# Appendix: Mixing and excess functions in terms of activities

## Conventions and statement

Consider one homogeneous liquid solution of $c$ components at temperature $T$ and pressure $p$. It holds $n_i$ moles of component $i$, with $n=\sum_i n_i$ and mole fractions $x_i=n_i/n>0$. For an extensive function $Z$ (the Gibbs energy $G$, enthalpy $H$, entropy $S$ or volume $V$) the molar value is $Z_m=Z/n$. A star marks one mole of a pure component in the liquid state at the same $T$ and $p$ as the solution. The mixing function is

$$Z_{mix}=Z_m-\sum_i x_i Z_i^* .$$

The activity $a_i$ and the activity coefficient $\gamma_i$ are defined by the chemical potential,

$$\mu_i=\mu_i^*+RT\ln a_i,\qquad a_i=\gamma_i x_i. \tag{1}$$

The ideal solution has the same pure liquids as references and $\gamma_i=1$ at every $T$, $p$ and composition considered. The excess function is the difference from it at equal $T$, $p$ and $x$. The terms $x_iZ_i^*$ cancel in this difference, so

$$Z_{ex}=Z_m-Z_m^{id}=Z_{mix}-Z_{mix}^{id}. \tag{2}$$

The result to be derived is

$$G_{mix}=RT\sum_i x_i\ln a_i,\qquad G_{ex}=RT\sum_i x_i\ln\gamma_i, \tag{3}$$

$$RT\ln\gamma_i=\left(\frac{\partial (nG_{ex})}{\partial n_i}\right)_{T,p,n_{j\ne i}}, \tag{4}$$

$$H_{ex}=H_{mix},\qquad V_{ex}=V_{mix},\qquad S_{ex}=S_{mix}+R\sum_i x_i\ln x_i. \tag{5}$$

## First derivation: homogeneity and the Gibbs–Duhem relation

**The Gibbs energy.** At fixed $T$ and $p$, multiplying all amounts by $\lambda$ multiplies the Gibbs energy by $\lambda$:

$$G(\lambda n_1,\dots,\lambda n_c)=\lambda\,G(n_1,\dots,n_c).$$

Differentiate with respect to $\lambda$ and set $\lambda=1$. With $\mu_i=(\partial G/\partial n_i)_{T,p,n_{j\ne i}}$ this gives

$$G=\sum_i n_i\mu_i. \tag{6}$$

For a pure liquid the same equation reads $G_i^*=\mu_i^*$. Divide Eq. (6) by $n$, subtract $\sum_i x_i\mu_i^*$ and insert Eq. (1):

$$G_{mix}=\sum_i x_i(\mu_i-\mu_i^*)=RT\sum_i x_i\ln a_i .$$

In the ideal solution $a_i=x_i$, so

$$G_{mix}^{id}=RT\sum_i x_i\ln x_i. \tag{7}$$

Since $\ln a_i=\ln\gamma_i+\ln x_i$, subtracting Eq. (7) leaves $G_{ex}=RT\sum_i x_i\ln\gamma_i$. Both parts of Eq. (3) are established.

**The activity coefficient as a derivative.** Multiply the second part of Eq. (3) by $n$:

$$nG_{ex}=RT\sum_j n_j\ln\gamma_j .$$

Its derivative with respect to $n_i$ has two parts, because every $\gamma_j$ depends on composition:

$$\frac{\partial(nG_{ex})}{\partial n_i}=RT\ln\gamma_i+RT\sum_j n_j\frac{\partial\ln\gamma_j}{\partial n_i}. \tag{8}$$

The last sum is found as follows. At fixed $T$ and $p$ the definition of $\mu_j$ gives $dG=\sum_j\mu_j\,dn_j$, while Eq. (6) gives $dG=\sum_j\mu_j\,dn_j+\sum_j n_j\,d\mu_j$. Hence

$$\sum_j n_j\,d\mu_j=0\qquad(T,p\ \text{fixed}),$$

which is the Gibbs–Duhem relation. The pure-component potentials are constant at fixed $T$ and $p$, so Eq. (1) turns it into

$$RT\sum_j n_j\,d\ln\gamma_j+RT\sum_j n_j\,d\ln x_j=0 .$$

The second sum vanishes by itself, because $n_j\,d\ln x_j=n\,dx_j$ and $\sum_j dx_j=0$. Therefore $\sum_j n_j\,d\ln\gamma_j=0$ for every change of the amounts. The last sum in Eq. (8) is zero, and Eq. (4) follows.

**Enthalpy, volume and entropy.** At fixed amounts, $V=(\partial G/\partial p)_T$, $S=-(\partial G/\partial T)_p$ and $H=G+TS$. These relations hold for the solution and for each pure liquid. The references are taken at the $T$ and $p$ of the solution and vary with them, so subtraction gives

$$V_{mix}=\left(\frac{\partial G_{mix}}{\partial p}\right)_{T,x},\qquad S_{mix}=-\left(\frac{\partial G_{mix}}{\partial T}\right)_{p,x},\qquad H_{mix}=G_{mix}+TS_{mix}.$$

Apply them to Eq. (7). It contains no $p$ and is proportional to $T$, hence

$$V_{mix}^{id}=0,\qquad S_{mix}^{id}=-R\sum_i x_i\ln x_i,\qquad H_{mix}^{id}=0. \tag{9}$$

Inserting these values into Eq. (2) gives the three equations (5). In terms of activity coefficients the same derivatives, applied to $G_{ex}$, read

$$H_{ex}=-RT^2\sum_i x_i\left(\frac{\partial\ln\gamma_i}{\partial T}\right)_{p,x},\qquad V_{ex}=RT\sum_i x_i\left(\frac{\partial\ln\gamma_i}{\partial p}\right)_{T,x}, \tag{10}$$

$$S_{ex}=-R\sum_i x_i\ln\gamma_i-RT\sum_i x_i\left(\frac{\partial\ln\gamma_i}{\partial T}\right)_{p,x}.$$

## Second derivation: adding particles one at a time

**Factoring the partition function.** Let the solution contain $N_i$ particles of species $i$, with $N=\sum_iN_i$. Its isothermal–isobaric partition function is

$$\Upsilon(N_1,\dots,N_c)=\int_0^\infty\frac{dV}{V_0}\sum_s e^{-(E_s+pV)/kT}, \tag{11}$$

where $s$ runs over the quantum states at volume $V$, and $V_0$ is a constant volume that makes $\Upsilon$ a pure number. The Gibbs energy is $-kT\ln\Upsilon$ to leading order in $N$. Let $\Upsilon_i^*(N_i)$ be the function for $N_i$ particles of pure liquid $i$ at the same $T$ and $p$, with the convention that every partition function equals 1 for no particles. Define a factor $W$ by

$$\Upsilon(N_1,\dots,N_c)=\frac{N!}{\prod_iN_i!}\;W(N_1,\dots,N_c)\prod_i\Upsilon_i^*(N_i). \tag{12}$$

This equation places no restriction on the solution, since $W$ takes up whatever the other factors leave.

**One added particle.** The chemical potential per particle is the increase of $-kT\ln\Upsilon$ when one particle of species $i$ is added to a large system. The same holds for the pure liquid. On this addition the multinomial factor in Eq. (12) is multiplied by $(N+1)/(N_i+1)$. Write $W^{+i}$ for the value of $W$ after the addition. Then

$$\frac{\mu_i-\mu_i^*}{RT}=\lim\left[\ln\frac{N_i+1}{N+1}-\ln\frac{W^{+i}}{W}\right]=\ln x_i-\lim\ln\frac{W^{+i}}{W}, \tag{13}$$

where the potentials are now molar, $R=N_Ak$, and the limit is that of a large system of composition $x$. Comparison with Eq. (1) gives

$$\ln\gamma_i=-\lim\ln\frac{W^{+i}}{W}. \tag{14}$$

The mole fraction in the activity thus comes from the multinomial factor, and the activity coefficient from $W$.

**Building the whole solution.** Start with no particles, where $W=1$, and add particles in an order that keeps the numbers within a bounded distance of the ray $N_i=x_iN$. The sum of all increments of $\ln W$ is $\ln W$ of the finished solution. Species $i$ contributes $N_i$ increments. As the system grows, its composition tends to $x$, and these increments tend to $-\ln\gamma_i(x)$. The average of a convergent sequence has the same limit as the sequence, so

$$-\lim\frac{\ln W}{N}=\sum_i x_i\ln\gamma_i. \tag{15}$$

Stirling's formula, $\ln N!=N\ln N-N$ to leading order, gives for the multinomial factor

$$\lim\frac1N\ln\frac{N!}{\prod_iN_i!}=-\sum_i x_i\ln x_i. \tag{16}$$

The molar Gibbs energy of mixing follows from Eqs. (12), (15) and (16):

$$G_{mix}=-RT\lim\frac1N\left[\ln\Upsilon-\sum_i\ln\Upsilon_i^*\right]=RT\sum_i x_i\ln x_i+RT\sum_i x_i\ln\gamma_i .$$

The two terms combine to $RT\sum_i x_i\ln a_i$. Setting every $\gamma_i=1$ gives the ideal value, which is the first term. The second term is therefore $G_{ex}$, and Eq. (3) is obtained again, together with

$$G_{ex}=-RT\lim\frac{\ln W}{N}. \tag{17}$$

**The derivative.** Let a large system grow from amounts $n_j$ by $\delta$ moles of species $i$, with the other amounts fixed. By Eq. (17), $nG_{ex}$ changes by the sum of the increments of $-kT\ln W$. By Eq. (14) each increment tends to $kT\ln\gamma_i$ at the composition then reached. One mole of additions contains $N_A$ increments, so the sum becomes an integral:

$$(nG_{ex})_{n_i+\delta}-(nG_{ex})_{n_i}=RT\int_0^{\delta}\ln\gamma_i(n_i+s)\,ds .$$

Divide by $\delta$ and let $\delta\to0$. Continuity of $\ln\gamma_i$ gives Eq. (4). The Gibbs–Duhem relation has not been used.

**Averages of enthalpy and volume.** Let $b=1/kT$. Differentiating Eq. (11) under the sum and integral gives the mean values

$$\langle E+pV\rangle=-\left(\frac{\partial\ln\Upsilon}{\partial b}\right)_p,\qquad \langle V\rangle=-kT\left(\frac{\partial\ln\Upsilon}{\partial p}\right)_T .$$

The first is the enthalpy. Take the logarithm of Eq. (12), differentiate, and subtract the values for the pure liquids. The multinomial factor depends on neither $b$ nor $p$ and drops out:

$$H_{mix}=-\lim\frac{N_A}{N}\left(\frac{\partial\ln W}{\partial b}\right)_p,\qquad V_{mix}=-RT\lim\frac1N\left(\frac{\partial\ln W}{\partial p}\right)_T. \tag{18}$$

For the ideal solution Eq. (15) gives $\lim(\ln W)/N=0$ at every $T$ and $p$, so both derivatives vanish in the limit. Hence $H_{mix}^{id}=0$ and $V_{mix}^{id}=0$, which means $H_{ex}=H_{mix}$ and $V_{ex}=V_{mix}$. With Eq. (15) and $\partial/\partial b=-kT^2\,\partial/\partial T$, Eq. (18) also reproduces Eq. (10).

The entropy follows from $S=(H-G)/T$:

$$S_{mix}=\frac{H_{mix}-G_{mix}}{T}=\frac{H_{ex}-G_{ex}}{T}-R\sum_i x_i\ln x_i=S_{ex}-R\sum_i x_i\ln x_i .$$

This is the last part of Eq. (5). By Eq. (16) the ideal entropy of mixing is $R$ times the large-system limit of $\frac1N\ln(N!/\prod_iN_i!)$, and $S_{ex}$ contains everything that comes from $W$.

## What each route assumes

Both routes use the same definitions: one liquid phase, pure liquid references at the $T$ and $p$ of the solution, and mole fractions as the composition variable. If the reference pressure were held fixed while $p$ varied, $\mu_i^*$ would have no pressure derivative, and the step from $G_{mix}$ to $V_{mix}$ would fail.

The first route assumes that

- $G$ is homogeneous of degree one in the amounts;
- $G$ is differentiable in $T$, $p$ and the amounts, and the $\gamma_i$ are differentiable in the same variables.

The second route assumes that

- equilibrium is described by the partition function (11), with $-kT\ln\Upsilon$ as the Gibbs energy to leading order in $N$;
- the increments of $\ln\Upsilon$ and $\ln\Upsilon_i^*$ for one added particle converge in large systems, for the solution uniformly near the composition considered, to continuous functions of composition;
- the large-system limit may be interchanged with the derivatives with respect to $T$ and $p$.

It makes no prior assumption of homogeneity. The extensive form of $nG_{ex}$ results from the convergence of the increments.

## Evaluation for a model Fe–Si melt

Let component 1 be Fe and component 2 be Si. For two components, $nG_{ex}$ depends on the amounts through $n$ and $x_1$, with $\partial x_1/\partial n_1=x_2/n$ and $\partial x_1/\partial n_2=-x_1/n$. Equation (4) becomes

$$RT\ln\gamma_1=G_{ex}+x_2\frac{dG_{ex}}{dx_1},\qquad RT\ln\gamma_2=G_{ex}-x_1\frac{dG_{ex}}{dx_1}. \tag{19}$$

Here $x_2=1-x_1$ varies with $x_1$. Subtracting the two equations gives $dG_{ex}/dx_1=RT\ln(\gamma_1/\gamma_2)$. The slope of the molar excess function thus fixes the ratio of the two coefficients, while Eq. (19) gives each of them.

The model melt has the excess Gibbs energy

$$G_{ex}=x_1x_2\left[L_0+L_1(x_1-x_2)\right],\qquad L_0=h_0-Ts_0+v_0(p-p_0), \tag{20}$$

with assumed parameters $h_0=$ −150 kJ/mol, $s_0=$ −20 J/(mol K), $v_0=$ −4 cm³/mol and $L_1=$ −20 kJ/mol, all constant. The values below are therefore those of the model. Inserting Eq. (20) into Eq. (19) gives

$$RT\ln\gamma_1=x_2^2\left[L_0+L_1(3x_1-x_2)\right],\qquad RT\ln\gamma_2=x_1^2\left[L_0+L_1(x_1-3x_2)\right].$$

The temperature and pressure derivatives of Eq. (20) at $p=p_0$ are

$$H_{ex}=x_1x_2\left[h_0+L_1(x_1-x_2)\right],\qquad S_{ex}=x_1x_2s_0,\qquad V_{ex}=x_1x_2v_0 .$$

Take $T=$ 1873 K, $p=p_0=$ 100 kPa and $x_2=$ 0.3. Then $L_0=$ −113 kJ/mol, and the activities are:

| Component | $x_i$ | $\gamma_i$ | $a_i$ |
|---|---|---|---|
| Fe | 0.70 | 0.424 | 0.297 |
| Si | 0.3 | 0.0329 | 0.00986 |

Both coefficients are below one, so both activities lie below the mole fractions: the deviation from ideality is negative. The coefficient of Si is below one tenth. The molar functions are:

| Function | Ideal mixing | Excess | Mixing |
|---|---|---|---|
| $G$ (kJ/mol) | −9.51 | −25.3 | −34.8 |
| $H$ (kJ/mol) | 0 | −33.2 | −33.2 |
| $S$ (J/(mol K)) | 5.08 | −4.20 | 0.879 |
| $V$ (cm³/mol) | 0 | −0.840 | −0.840 |

In each row the first two entries add up to the third. The excess part of $G_{mix}$ is more negative than the ideal part. The excess entropy is negative, yet the entropy of mixing remains positive because the ideal term outweighs it. The value of $G_{mix}$ obtained from the activities equals $H_{mix}-TS_{mix}$ obtained from the derivatives, as Eqs. (3) and (5) require.

Subtracting the ideal part, Eq. (7), from $G_{mix}$ to leave $G_{ex}$ is shown here for the model melt as a function of $x_2$, with $T=$ 1873 K, $p=p_0=$ 100 kPa and the parameters of Eq. (20) held fixed. The ideal curve is symmetric about equal mole fractions, while the minimum of the excess curve is shifted slightly towards Fe. Over most of the range the excess part is the larger contribution to $G_{mix}$, as it is at the tabulated composition $x_2=$ 0.3, marked by the vertical line.

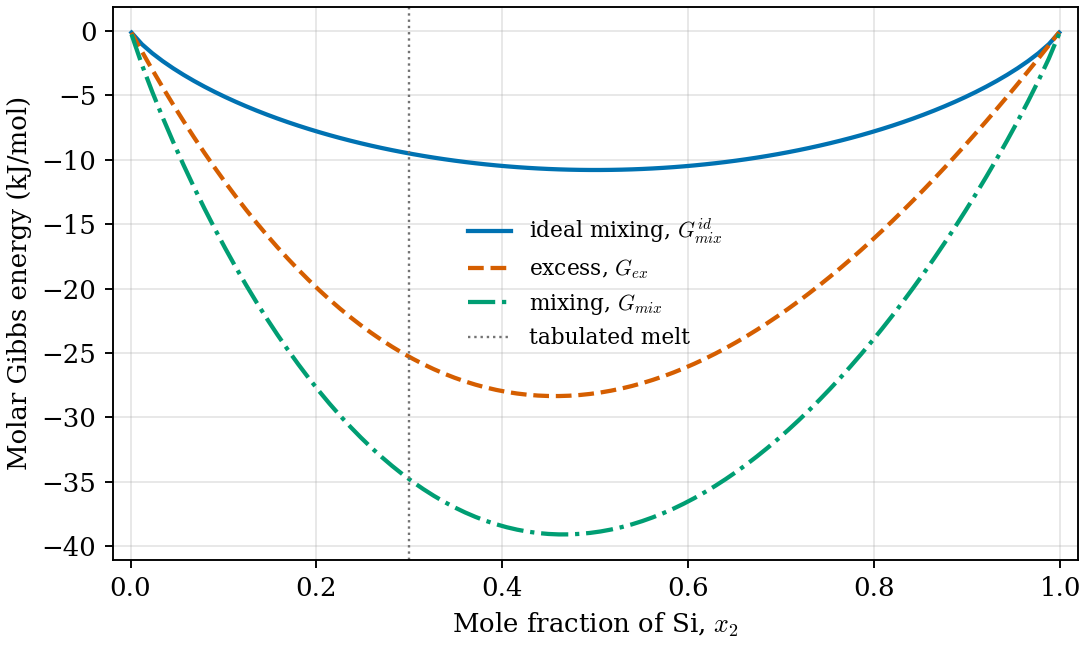

